# Zero-dispersion frequency between ultraviolet and infrared absorption

## Statement

**Premises.** A homogeneous, isotropic, non-magnetic and lossless medium carries plane waves with the time and space dependence $e^{i(kz-\omega t)}$. On an interval $J$ of positive angular frequencies between an infrared and an ultraviolet absorption, its refractive index is real, positive and of the form

$$n(\omega)=n_0+a\,\omega^2-\frac{b}{\omega^2},\qquad n_0>0,\; a>0,\; b>0 .$$

The three constants do not depend on $\omega$. The unit of $a$ is s², and that of $b$ is s⁻².

**Conventions.** The wavenumber is $k=\omega n/c$, where $c$ is the vacuum speed of light. The group velocity $v_g$, the group index $n_g$ and the group-velocity dispersion $\beta_2$ are

$$\frac{1}{v_g}=\frac{dk}{d\omega}=\frac{n_g}{c},\qquad \beta_2=\frac{d^2k}{d\omega^2}.$$

The third-order dispersion is $\beta_3=d^3k/d\omega^3$, and $\lambda=2\pi c/\omega$ is the vacuum wavelength.

**Result.** The group-velocity dispersion is

$$\beta_2(\omega)=\frac{6a}{c\,\omega^3}\left(\omega^4-\omega_0^4\right),\qquad \boxed{\;\omega_0=\left(\frac{b}{3a}\right)^{1/4}\;}$$

If $\omega_0$ lies in $J$, it is the one zero of $\beta_2$ in $J$. If it lies outside $J$, then $\beta_2$ has no zero in $J$. Four further properties hold:

1. $\beta_2$ is negative below $\omega_0$ and positive above it.
2. The group index has its minimum at $\omega_0$, with the value $n_0+2\sqrt{3ab}$.
3. The third-order dispersion at $\omega_0$ is $24a/c$.
4. Two frequencies $\omega_1\neq\omega_2$ have the same group velocity if and only if $\omega_1\omega_2=\omega_0^2$.

**Expression through the resonances.** Let the permittivity consist of an electronic resonance at $\omega_u$ with strength $S_u$ and a vibrational resonance at $\omega_i<\omega_u$ with strength $S_i$. To first order in $\omega^2/\omega_u^2$ and $\omega_i^2/\omega^2$, the index then has the three-term form, and

$$\omega_0=\left(\frac{S_i}{3S_u}\right)^{1/4}\sqrt{\omega_i\,\omega_u}.$$

## Proof of the zero

**Step 1: wavenumber.** Multiplying the index by $\omega/c$ gives

$$k(\omega)=\frac{1}{c}\left(n_0\,\omega+a\,\omega^3-\frac{b}{\omega}\right).$$

**Step 2: group index.** Since the derivative of $-b/\omega$ is $+b/\omega^2$, one differentiation yields

$$n_g(\omega)=c\,\frac{dk}{d\omega}=n_0+3a\,\omega^2+\frac{b}{\omega^2}.$$

Both frequency-dependent terms are positive. The infrared term, which lowers $n$, therefore raises $n_g$.

**Step 3: group-velocity dispersion.** A second differentiation removes $n_0$:

$$\beta_2(\omega)=\frac{1}{c}\left(6a\,\omega-\frac{2b}{\omega^3}\right).$$

The ultraviolet term contributes positively and the infrared term negatively.

**Step 4: factorisation.** Taking $6a/\omega^3$ out of the bracket gives

$$\beta_2(\omega)=\frac{6a}{c\,\omega^3}\left(\omega^4-\frac{b}{3a}\right).$$

The prefactor is positive for $\omega>0$. The bracket increases strictly with $\omega$, from $-b/(3a)$ at $\omega\to0$ to arbitrarily large positive values. It therefore vanishes at one positive frequency, $\omega_0=(b/3a)^{1/4}$, and changes sign there from negative to positive. This proves the boxed result, its uniqueness and property 1. ∎

## Proof of the further properties

**Minimum of the group index.** Completing a square in the result of Step 2 gives

$$n_g(\omega)=n_0+2\sqrt{3ab}+\left(\sqrt{3a}\,\omega-\frac{\sqrt b}{\omega}\right)^2 .$$

The square vanishes when $\omega^2=\sqrt{b/(3a)}=\omega_0^2$. Hence $n_g$ has its minimum $n_0+2\sqrt{3ab}$ at $\omega_0$, and the group velocity has its maximum there. This proves property 2 and locates $\omega_0$ a second time without a second derivative.

**Third-order dispersion.** Differentiating the result of Step 3 gives

$$\beta_3(\omega)=\frac{1}{c}\left(6a+\frac{6b}{\omega^4}\right).$$

At $\omega_0$ one has $b/\omega_0^4=3a$, so $\beta_3(\omega_0)=(6a+18a)/c=24a/c$. This is property 3. Because this value is not zero, $\omega_0$ is a simple zero of $\beta_2$.

**Pairs of equal group velocity.** With $b=3a\omega_0^4$, the difference of two group indices is

$$n_g(\omega_1)-n_g(\omega_2)=3a\left(\omega_1^2-\omega_2^2\right)\left(1-\frac{\omega_0^4}{\omega_1^2\omega_2^2}\right).$$

For distinct positive frequencies the first bracket is not zero. The difference vanishes if and only if $\omega_1\omega_2=\omega_0^2$, which is property 4. In wavelengths the condition reads $\lambda_1\lambda_2=\lambda_0^2$, where $\lambda_0=2\pi c/\omega_0$.

**Distinction from the inflection of $n(\omega)$.** The first two derivatives of the index are

$$\frac{dn}{d\omega}=2a\,\omega+\frac{2b}{\omega^3},\qquad \frac{d^2n}{d\omega^2}=2a-\frac{6b}{\omega^4}.$$

The first is positive for $\omega>0$, so $n(\omega)$ has no extremum. The second vanishes at $\omega=(3b/a)^{1/4}=\sqrt3\,\omega_0$. The inflection of the index as a function of frequency is therefore a different point from the zero of $\beta_2$. The two differ because

$$c\,\beta_2=2\frac{dn}{d\omega}+\omega\frac{d^2n}{d\omega^2}$$

also contains the slope of the index.

## Wavelength form

Inserting $\omega=2\pi c/\lambda$ into the index gives

$$n(\lambda)=n_0+\frac{A}{\lambda^2}-B\lambda^2,\qquad A=(2\pi c)^2a,\quad B=\frac{b}{(2\pi c)^2}.$$

Its second derivative is

$$\frac{d^2n}{d\lambda^2}=\frac{6A}{\lambda^4}-2B .$$

Multiplication by $\lambda^3/(2\pi c^2)$ yields

$$\frac{\lambda^3}{2\pi c^2}\frac{d^2n}{d\lambda^2}
=\frac{12\pi a}{\lambda}-\frac{b\,\lambda^3}{4\pi^3c^4}.$$

The right-hand side is the expression of Step 3 with $\omega=2\pi c/\lambda$, so

$$\beta_2=\frac{\lambda^3}{2\pi c^2}\frac{d^2n}{d\lambda^2}.$$

The zero of $\beta_2$ is thus the inflection point of $n$ as a function of wavelength. Setting the second derivative to zero gives

$$\lambda_0=\left(\frac{3A}{B}\right)^{1/4}=2\pi c\left(\frac{3a}{b}\right)^{1/4}=\frac{2\pi c}{\omega_0}.$$

The dispersion parameter is defined by $D=d(1/v_g)/d\lambda$. With $d\omega/d\lambda=-2\pi c/\lambda^2$, the chain rule gives

$$D=-\frac{2\pi c}{\lambda^2}\,\beta_2=-\frac{\lambda}{c}\frac{d^2n}{d\lambda^2}.$$

$D$ vanishes at the same wavelength and has the opposite sign to $\beta_2$.

## Origin of the three-term index

**Premise.** The relative permittivity is the sum of the vacuum term and two undamped resonances,

$$\varepsilon(\omega)=1+\frac{S_u\,\omega_u^2}{\omega_u^2-\omega^2}+\frac{S_i\,\omega_i^2}{\omega_i^2-\omega^2},\qquad S_u,S_i>0,\quad \omega_i<\omega<\omega_u,$$

and $n=\sqrt{\varepsilon}$ where $\varepsilon>0$. The two small quantities of the window are

$$u=\frac{\omega^2}{\omega_u^2},\qquad v=\frac{\omega_i^2}{\omega^2}.$$

**Step 1: permittivity.** In these quantities the resonance terms are $S_u/(1-u)$ and $-S_iv/(1-v)$. The geometric series, valid for $u<1$ and $v<1$, gives

$$\varepsilon=1+S_u+\left(S_uu-S_iv\right)+\left(S_uu^2-S_iv^2\right)+\dots$$

The electronic resonance is approached from below and adds a term that grows with $\omega$. The vibrational resonance lies below $\omega$ and contributes with a negative sign.

**Step 2: square root.** Let $n_0=\sqrt{1+S_u}$. The expansion $\sqrt{n_0^2+y}=n_0+y/(2n_0)-y^2/(8n_0^3)+\dots$ gives, to first order in $u$ and $v$,

$$n=n_0+\frac{S_u}{2n_0\omega_u^2}\,\omega^2-\frac{S_i\,\omega_i^2}{2n_0}\,\frac{1}{\omega^2}.$$

Comparison with the three-term form identifies

$$a=\frac{S_u}{2n_0\,\omega_u^2},\qquad b=\frac{S_i\,\omega_i^2}{2n_0}.$$

**Step 3: zero-dispersion frequency.** The factor $2n_0$ cancels in the ratio:

$$\omega_0^4=\frac{b}{3a}=\frac{S_i\,\omega_i^2\,\omega_u^2}{3S_u}.$$

The fourth root is the expression in the Statement. With the resonance wavelengths $\lambda_u=2\pi c/\omega_u$ and $\lambda_i=2\pi c/\omega_i$ it becomes

$$\lambda_0=\left(\frac{3S_u}{S_i}\right)^{1/4}\sqrt{\lambda_u\lambda_i}.$$

## Shift from the next order

The two-resonance model has its own zero of $\beta_2$, which differs from $\omega_0$ through the terms dropped above. To order these terms, replace $\omega_u^2$ by $\omega_u^2/\eta$ and $\omega_i^2$ by $\eta\,\omega_i^2$. This multiplies $u$ and $v$ by $\eta$ and leaves $\omega_0$ unchanged. The original model has $\eta=1$.

**Existence of a nearby zero.** Near $\omega=\omega_0$ and $\eta=0$ the permittivity is smooth and positive, so the index is smooth and can be written as

$$n=n_0+\eta\left(a\omega^2-\frac{b}{\omega^2}\right)+\eta^2r(\omega,\eta)$$

with a smooth function $r$. Two derivatives of $\omega n$, divided by $\eta$, give the condition for a zero of $\beta_2$:

$$6a\,\omega-\frac{2b}{\omega^3}+\eta\,\frac{\partial^2(\omega r)}{\partial\omega^2}=0 .$$

At $\eta=0$ this has the root $\omega_0$, and its derivative with respect to $\omega$ there is $24a\neq0$. By the implicit function theorem there is, for small $\eta$, one root $\omega_z(\eta)$ near $\omega_0$, and it obeys

$$\omega_z=\omega_0\left(1+\eta\,\delta\right)+O(\eta^2),\qquad \delta=-\frac{1}{24a\,\omega_0}\left.\frac{\partial^2(\omega r)}{\partial\omega^2}\right|_{\omega_0,\,\eta=0}.$$

**Evaluation of $\delta$.** The second-order terms of Steps 1 and 2 give

$$r(\omega,0)=\frac{S_uu^2-S_iv^2}{2n_0}-\frac{(S_uu-S_iv)^2}{8n_0^3}.$$

The operation $f\mapsto\omega\,d^2(\omega f)/d\omega^2$ multiplies a power $\omega^m$ by $m(m+1)$. It therefore multiplies $u^2\propto\omega^4$ by 20 and $v^2\propto\omega^{-4}$ by 12, and it removes the constant product $uv$. Let $p=\omega_0^2/\omega_u^2$ and $q=\omega_i^2/\omega_0^2$ be the values of $u$ and $v$ at $\omega_0$. Then

$$\omega_0\left.\frac{\partial^2(\omega r)}{\partial\omega^2}\right|_{\omega_0,\,\eta=0}=\frac{10S_up^2-6S_iq^2}{n_0}-\frac{5S_u^2p^2+3S_i^2q^2}{2n_0^3}.$$

The relation $b=3a\omega_0^4$ is equivalent to $S_iq=3S_up$. Inserting it turns the right-hand side into

$$S_up\left(\frac{10p-18q}{n_0}-\frac{16S_up}{n_0^3}\right).$$

Division by $-24a\omega_0^2=-12S_up/n_0$ and the substitution $S_u=n_0^2-1$ give

$$\delta=\frac{1}{6}\left(9q+3p-\frac{8p}{n_0^2}\right).$$

## Numerical illustration

The system is a model oxide glass with one electronic and one Si–O-type vibrational resonance. All four of its parameters are assumed, and the results belong to this model.

| Assumed parameter | Value |
|---|---|
| electronic resonance wavelength $\lambda_u$ | 90 nm |
| electronic strength $S_u$ | 1.1 |
| vibrational resonance wavelength $\lambda_i$ | 10 µm |
| vibrational strength $S_i$ | 0.9 |

**Constants of the index.** The strengths and resonance frequencies give $n_0=$ 1.449, $a=$ 8.66 × 10⁻⁴ fs² and $b=$ 0.0110 fs⁻².

**Zero-dispersion point.** The boxed formula yields $\omega_0=$ 1.43 fs⁻¹, which is a frequency $\omega_0/2\pi$ of 228 THz and a vacuum wavelength

$$\lambda_0=2\pi c\left(\frac{3a}{b}\right)^{1/4}$$

of **1313 nm**. The minimum group index is 1.4598, and the third-order dispersion at this point is 69.4 fs³/mm.

**A carrier at 1550 nm.** This given wavelength lies on the low-frequency side of $\omega_0$. The factorised formula gives $\beta_2=$ −19.9 fs²/mm, with the negative sign required by property 1. The partner wavelength with the same group velocity in the three-term index is $\lambda_0^2/\lambda_1=$ 1112 nm.

**Effect of the dropped terms.** At $\omega_0$ the expansion quantities are $p=$ 0.00470 and $q=$ 0.0172, and they give $\delta=$ 0.0252. The first-order correction thus moves the zero to a higher frequency, at the wavelength $\lambda_0/(1+\delta)=$ 1280 nm. A numerical root of $\beta_2$ for the unexpanded two-resonance permittivity lies at 1282 nm.

How much do the dropped terms change $\beta_2$ around its zero? The plot shows $\beta_2$ against the vacuum wavelength for the three-term index and for the unexpanded two-resonance model, both with $S_u=$ 1.1, $S_i=$ 0.9, $\lambda_u=$ 90 nm and $\lambda_i=$ 10 µm. The curve of the unexpanded model lies lower and crosses zero at a shorter wavelength, and the gap between the two curves widens towards long wavelengths.

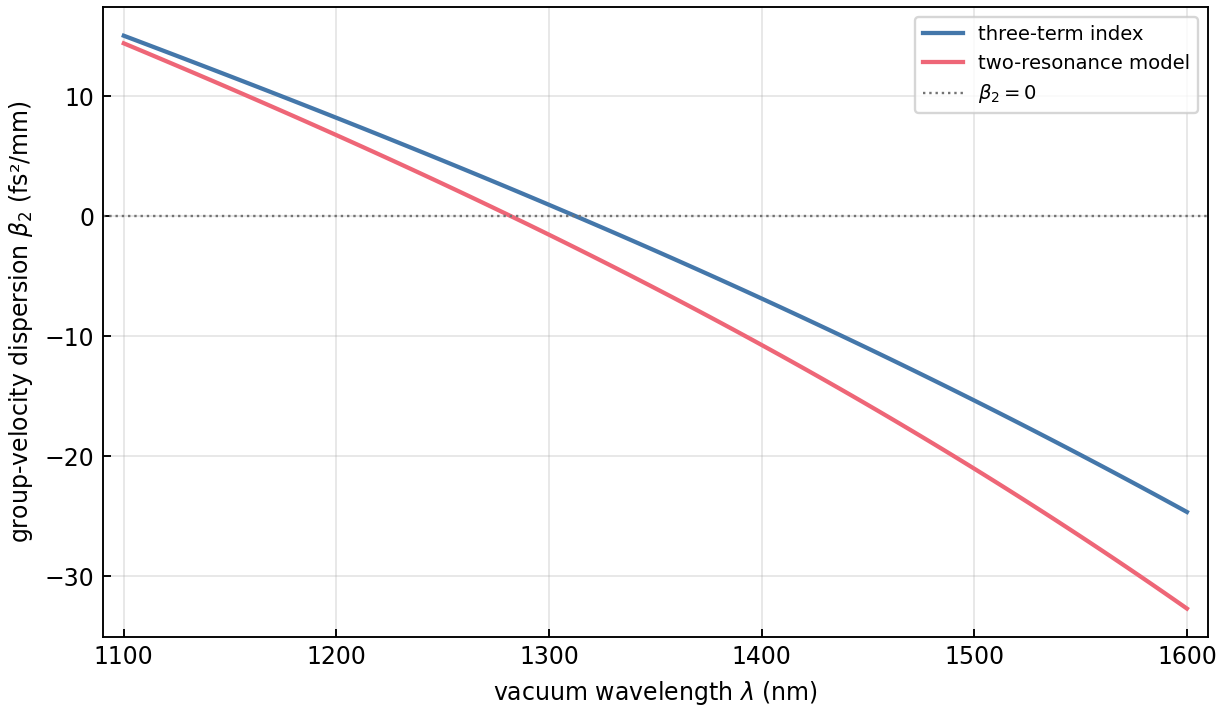

